\section*{Premises and conventions}

I want the drain current of a thin, undoped cylindrical body surrounded by a gate, written in terms of the mobile charge at its two ends. The body has radius $R$, permittivity $\varepsilon$ and channel length $L$. The coordinate $r$ runs outward from the axis, and $x$ runs from the source at $x=0$ to the drain at $x=L$. I write
\begin{equation}
U_T=\frac{kT}{q},\qquad W=2\pi R ,
\end{equation}
where $q>0$ is the elementary charge and $W$ is the gated width. The symbols $q_n$, $q_s$ and $q_d$ below are dimensionless charges.

My premises are these.
\begin{enumerate}
\item The device is n-channel. Electrons are the sole charge in the body and obey Boltzmann statistics, $n=n_i\exp[(\psi-V)/U_T]$, with $\psi$ the electrostatic potential and $V$ the electron quasi-Fermi potential. Quantum confinement is left out.
\item The channel is gradual: the second derivative of $\psi$ along $x$ is dropped from Poisson's equation.
\item There is no radial current, so $V$ depends on $x$ alone. It equals $V_s$ at the source end and $V_d$ at the drain end, with $V_d\ge V_s$.
\item The mobility $\mu$ is constant, the Einstein relation $D=\mu U_T$ holds, and there is no generation, recombination or gate leakage.
\item $C$ is the insulator capacitance per gated area, that is, per area $2\pi RL$ of body surface. The insulator carries no charge.
\end{enumerate}

Let $Q>0$ be the magnitude of the electron charge per gated area,
\begin{equation}
Q=\frac{1}{2\pi R}\int_0^R q\,n\,2\pi r\,dr .
\end{equation}
With $\Delta\phi$ the work-function offset of the gate and $\psi_S=\psi(R)$, the insulator gives
\begin{equation}
V_g-\Delta\phi-\psi_S=\frac{Q}{C}.
\label{gate}
\end{equation}

\section*{The potential across the body}

I first solve the cross-section without assuming that it is thin, because this shows what thinness has to mean. Put $u=(\psi-V)/U_T$ and $\delta=qn_i/(\varepsilon U_T)$. Poisson's equation is then
\begin{equation}
\frac1r\frac{d}{dr}\left(r\frac{du}{dr}\right)=\delta\,e^{u},\qquad u'(0)=0 .
\end{equation}
I try
\begin{equation}
u=\ln\frac{8B}{\delta}-2\ln(1-Br^2),\qquad 0<BR^2<1 .
\end{equation}
Differentiating gives $ru'=4Br^2/(1-Br^2)$. A second differentiation, followed by division by $r$, gives
\begin{equation}
\frac1r\frac{d}{dr}(ru')=\frac{8B}{(1-Br^2)^2}=\delta e^u ,
\end{equation}
so the equation is satisfied. The slope vanishes on the axis, and the value there, $u(0)=\ln(8B/\delta)$, is set by $B$. Since a regular solution is fixed by its value on the axis, this family contains every regular solution on the body.

Gauss's law at the surface reads $Q=\varepsilon U_Tu'(R)$. With $\beta=BR^2$ and
\begin{equation}
Q_0=\frac{4\varepsilon U_T}{R},
\end{equation}
it becomes
\begin{equation}
Q=Q_0\frac{\beta}{1-\beta},\qquad \beta=\frac{Q}{Q+Q_0},\qquad 1-\beta=\frac{Q_0}{Q+Q_0}.
\end{equation}
I need the combination $\beta/(1-\beta)^2$, which equals $(Q/Q_0)(1+Q/Q_0)$. The surface potential is therefore
\begin{equation}
\frac{\psi_S-V}{U_T}=\ln\frac{8}{\delta R^2}+\ln\frac{\beta}{(1-\beta)^2}
=\ln\frac{2Q}{qn_iR}+\ln\left(1+\frac{Q}{Q_0}\right),
\end{equation}
where I used $8/(\delta R^2Q_0)=2/(qn_iR)$. Inserting $\psi_S$ into the gate equation (\ref{gate}) gives
\begin{equation}
V_g-\Delta\phi-V=\frac QC+U_T\ln\frac{2Q}{qn_iR}+U_T\ln\left(1+\frac{Q}{Q_0}\right).
\label{full}
\end{equation}

\section*{What a thin body means}

The last term of (\ref{full}) comes from the variation of potential across the body. Since $0\le\ln(1+y)\le y$ for $y\ge0$,
\begin{equation}
0\le U_T\ln\left(1+\frac Q{Q_0}\right)\le U_T\frac{Q}{Q_0}=\eta\,\frac QC,\qquad
\eta=\frac{CU_T}{Q_0}=\frac{CR}{4\varepsilon}.
\label{eta}
\end{equation}
The term is at most a fraction $\eta$ of the insulator drop, whatever the charge. I therefore take $\eta\ll1$ as the thin-body condition and drop the term. This condition contains the radius and the capacitance but no bias, so it covers weak and strong inversion together.

I now split the remaining logarithm so that $Q$ is measured in units of $2CU_T$:
\begin{equation}
U_T\ln\frac{2Q}{qn_iR}=U_T\ln\frac{Q}{2CU_T}+U_T\ln\frac{4CU_T}{qn_iR}.
\end{equation}
The second piece is independent of $Q$ and $V$, and I absorb it in the threshold voltage
\begin{equation}
V_t=\Delta\phi+U_T\ln\frac{4CU_T}{qn_iR}.
\label{vt}
\end{equation}
The charge law of the thin body is then
\begin{equation}
V_g-V_t-V=\frac QC+U_T\ln\frac{Q}{2CU_T}.
\label{law}
\end{equation}
The factor 2 inside the logarithm is a convention for $V_t$. Another factor would shift $V_t$ and leave $Q$ unchanged.

With
\begin{equation}
q_n=\frac{Q}{2CU_T},\qquad v=\frac{V_g-V_t-V}{U_T},
\end{equation}
the law becomes
\begin{equation}
v=2q_n+\ln q_n .
\label{norm}
\end{equation}
The right side rises strictly with $q_n$, from $-\infty$ to $+\infty$ on $q_n>0$, so each $v$ has one solution. To write it explicitly, I set $w=2q_n$. Then $w+\ln w=v+\ln2$, or $we^w=2e^v$, which gives
\begin{equation}
q_n=\tfrac12\,\mathcal W_0\!\left(2e^{v}\right),
\label{lambert}
\end{equation}
where $\mathcal W_0$ is the principal branch of the Lambert function.

\section*{From drift and diffusion to one integral}

The electron current density along $x$ is
\begin{equation}
J_x=-q\mu n\frac{\partial\psi}{\partial x}+q\mu U_T\frac{\partial n}{\partial x}.
\end{equation}
Boltzmann statistics give
\begin{equation}
U_T\frac{\partial n}{\partial x}=n\left(\frac{\partial\psi}{\partial x}-\frac{dV}{dx}\right).
\end{equation}
The terms in $\partial\psi/\partial x$ cancel, leaving $J_x=-q\mu n\,dV/dx$. I count the drain current $I$ as positive when it flows from drain to source through the body, in the direction $-x$. Integrating over the cross-section, where $V$ is constant, gives
\begin{equation}
I=\mu\frac{dV}{dx}\int_0^Rqn\,2\pi r\,dr=\mu WQ\frac{dV}{dx}.
\label{local}
\end{equation}
Without generation, recombination or leakage, $I$ is the same at every $x$. Integrating from source to drain gives
\begin{equation}
I=\mu\frac WL\int_{V_s}^{V_d}Q\,dV .
\label{int}
\end{equation}

\section*{The current in normalized charge}

At fixed gate voltage, differentiating (\ref{law}) yields
\begin{equation}
dV=-\left(\frac1C+\frac{U_T}{Q}\right)dQ .
\label{dv}
\end{equation}
Let $Q_s$ and $Q_d$ be the charges at $V_s$ and $V_d$. I insert $dV$ into (\ref{int}) and use the minus sign to exchange the limits:
\begin{align}
I&=\mu\frac WL\int_{Q_d}^{Q_s}\left(\frac QC+U_T\right)dQ\\
&=\mu\frac WL\left[\frac{Q_s^2-Q_d^2}{2C}+U_T(Q_s-Q_d)\right].
\end{align}
Now $Q=2CU_Tq_n$. The quadratic term gives $Q^2/(2C)=2CU_T^2q_n^2$, and the linear term gives $U_TQ=2CU_T^2q_n$. Both carry the same prefactor, so
\begin{equation}
\boxed{\,I=2\mu C\frac WL\left(\frac{kT}{q}\right)^2\left[(q_s^2+q_s)-(q_d^2+q_d)\right]\,}
\label{result}
\end{equation}
with $q_s$ and $q_d$ the solutions of (\ref{norm}) at $V=V_s$ and $V=V_d$.

The area convention enters through a product. If $Q$ and $C$ were referred to an area larger by a factor $a$, both would shrink by $a$ while the matching width grew by $a$. The ratio $q_n$ and the product $CW$ would stay the same, and so would $I$. For $C$ per gated area, the matching width is the full circumference $2\pi R$.

\section*{Reading the two terms}

Equation (\ref{dv}) also separates the transport mechanisms. In the thin-body law $\psi_S=V_g-\Delta\phi-Q/C$, so the drift part of the current is
\begin{equation}
\mu WQ\frac{d\psi_S}{dx}=-\frac{\mu W}{C}Q\frac{dQ}{dx},
\end{equation}
and the diffusion part is $-\mu WU_T\,dQ/dx$. Their local ratio is $Q/(CU_T)=2q_n$, so they are equal where $q_n=1/2$. Averaged over the channel length, drift supplies $q_s^2-q_d^2$ and diffusion supplies $q_s-q_d$ in the bracket of (\ref{result}). For $q_s\neq q_d$, the ratio of these averages is $q_s+q_d$.

The output conductance gives a check on the prefactor. From (\ref{norm}), $dq_n/dv=q_n/(2q_n+1)$, and at the drain $dv=-dV_d/U_T$. Hence
\begin{equation}
\frac{\partial I}{\partial V_d}=2\mu C\frac WLU_T^2\,(2q_d+1)\,\frac{q_d}{(2q_d+1)U_T}=\mu\frac WLQ_d ,
\end{equation}
which is what (\ref{int}) gives when its upper limit is differentiated.

\section*{Weak and strong inversion}

For $v\to-\infty$, equation (\ref{norm}) gives $q_n=e^{v-2q_n}$. Then $q_n\to0$ and $q_n/e^v\to1$, so the linear terms dominate. At fixed $V_d-V_s>0$,
\begin{equation}
I\to2\mu C\frac WLU_T^2\exp\left(\frac{V_g-V_t-V_s}{U_T}\right)\left[1-\exp\left(-\frac{V_d-V_s}{U_T}\right)\right].
\end{equation}
Inserting $V_t$ from (\ref{vt}) and $W=2\pi R$ gives
\begin{equation}
I\to\frac{\mu U_T}{L}\,\pi R^2qn_i\exp\left(\frac{V_g-\Delta\phi-V_s}{U_T}\right)\left[1-\exp\left(-\frac{V_d-V_s}{U_T}\right)\right].
\end{equation}
The capacitance has cancelled, and the current is proportional to the cross-sectional area: the whole body conducts.

For $v\to+\infty$, the logarithm in (\ref{norm}) grows more slowly than $2q_n$, so $q_n/v\to1/2$ and $(q_n^2+q_n)/v^2\to1/4$. Let $v_s$ and $v_d$ both grow with a fixed ratio $v_d/v_s<1$. To leading order,
\begin{equation}
I\to\frac{\mu C}{2}\frac WL\left[(V_g-V_t-V_s)^2-(V_g-V_t-V_d)^2\right].
\end{equation}
One expression thus contains the exponential law and the square law.

\section*{A bound on the thin-body step}

I can bound the effect of the dropped term on the current at fixed terminal voltages. Let $Q_f$ solve the full law (\ref{full}) and let $Q$ solve the thin-body law at the same $V_g$ and $V$. The dropped term is non-negative and the right side of each law rises with charge, so $Q_f\le Q$.

For the lower bound, I insert the trial charge $Q/(1+\eta)$ into the right side of (\ref{full}). By (\ref{eta}), that side is at most
\begin{equation}
(1+\eta)\frac{Q}{(1+\eta)C}+U_T\ln\frac{2Q}{(1+\eta)qn_iR}
=V_g-\Delta\phi-V-U_T\ln(1+\eta),
\end{equation}
which does not exceed $V_g-\Delta\phi-V$. The trial charge is therefore no larger than $Q_f$. Integrating over $V$ as in (\ref{int}) gives, with $I_f$ the current of the full law,
\begin{equation}
\frac{I}{1+\eta}\le I_f\le I .
\label{bound}
\end{equation}
This holds at every gate voltage under the listed premises.

The full law can also be integrated. In normalized form it is $v=2q_n+\ln q_n+\ln(1+2\eta q_n)$, because $Q/Q_0=2\eta q_n$. Then
\begin{equation}
\int q_n\,dv=g(q_n),\qquad g(q_n)=q_n^2+2q_n-\frac{\ln(1+2\eta q_n)}{2\eta},
\end{equation}
up to a constant, and $I_f=2\mu C(W/L)U_T^2[g(q_{s,f})-g(q_{d,f})]$, where the end charges $q_{s,f}$ and $q_{d,f}$ solve the full law.

\section*{Numerical illustration: a wire of 4 nm radius}

I take a model wire with $R=4$ nm at 300 K. Its assumed parameters are a gate capacitance $C=1$ $\mu$F/cm$^2$ per gated area, a relative body permittivity of 12, a mobility of 200 cm$^2$/(V\,s) and a channel length of 1000 nm. The bias is $V_g-V_t=0.3$ V, $V_s=0$ and $V_d=0.2$ V.

The gated width is $W=2\pi R=25.1$ nm, and $U_T=25.9$ mV. The normalized voltages are $v_s=11.6$ at the source and $v_d=3.87$ at the drain. Solving (\ref{norm}) at each end gives
\begin{equation}
q_s=5.00,\qquad q_d=1.68.
\end{equation}
The bracket in (\ref{result}) is 25.5, and the prefactor $2\mu C(W/L)U_T^2$ is 6.72 nA. The drain current of the model wire is
\begin{equation}
I=171\ \mathrm{nA}.
\end{equation}
The ratio of drift to diffusion, each averaged along the channel, is $q_s+q_d=6.67$.

The drift and diffusion curves cross at $V_g-V_t=0.051$ V, where $q_s+q_d=1$: diffusion supplies most of the current below this voltage and drift most of it above. Plotted are the thin-body current (\ref{result}) of the model wire and its two channel-averaged parts against $V_g-V_t$, with $V_s=0$, $V_d=0.2$ V and the other parameters as above.

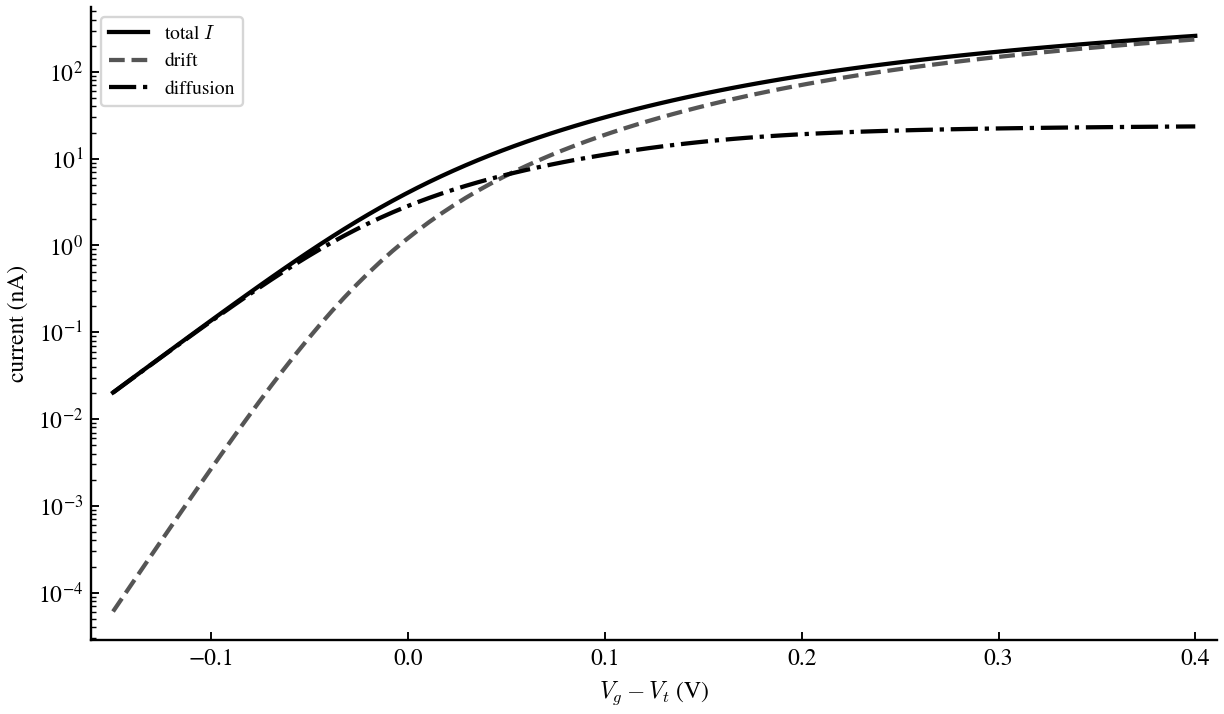

For this wire $\eta=0.0941$, so (\ref{bound}) places $I_f/I$ between 0.914 and 1. Solving the full law at the same terminal voltages gives $I_f=161$ nA and $I_f/I=0.941$, inside the bound.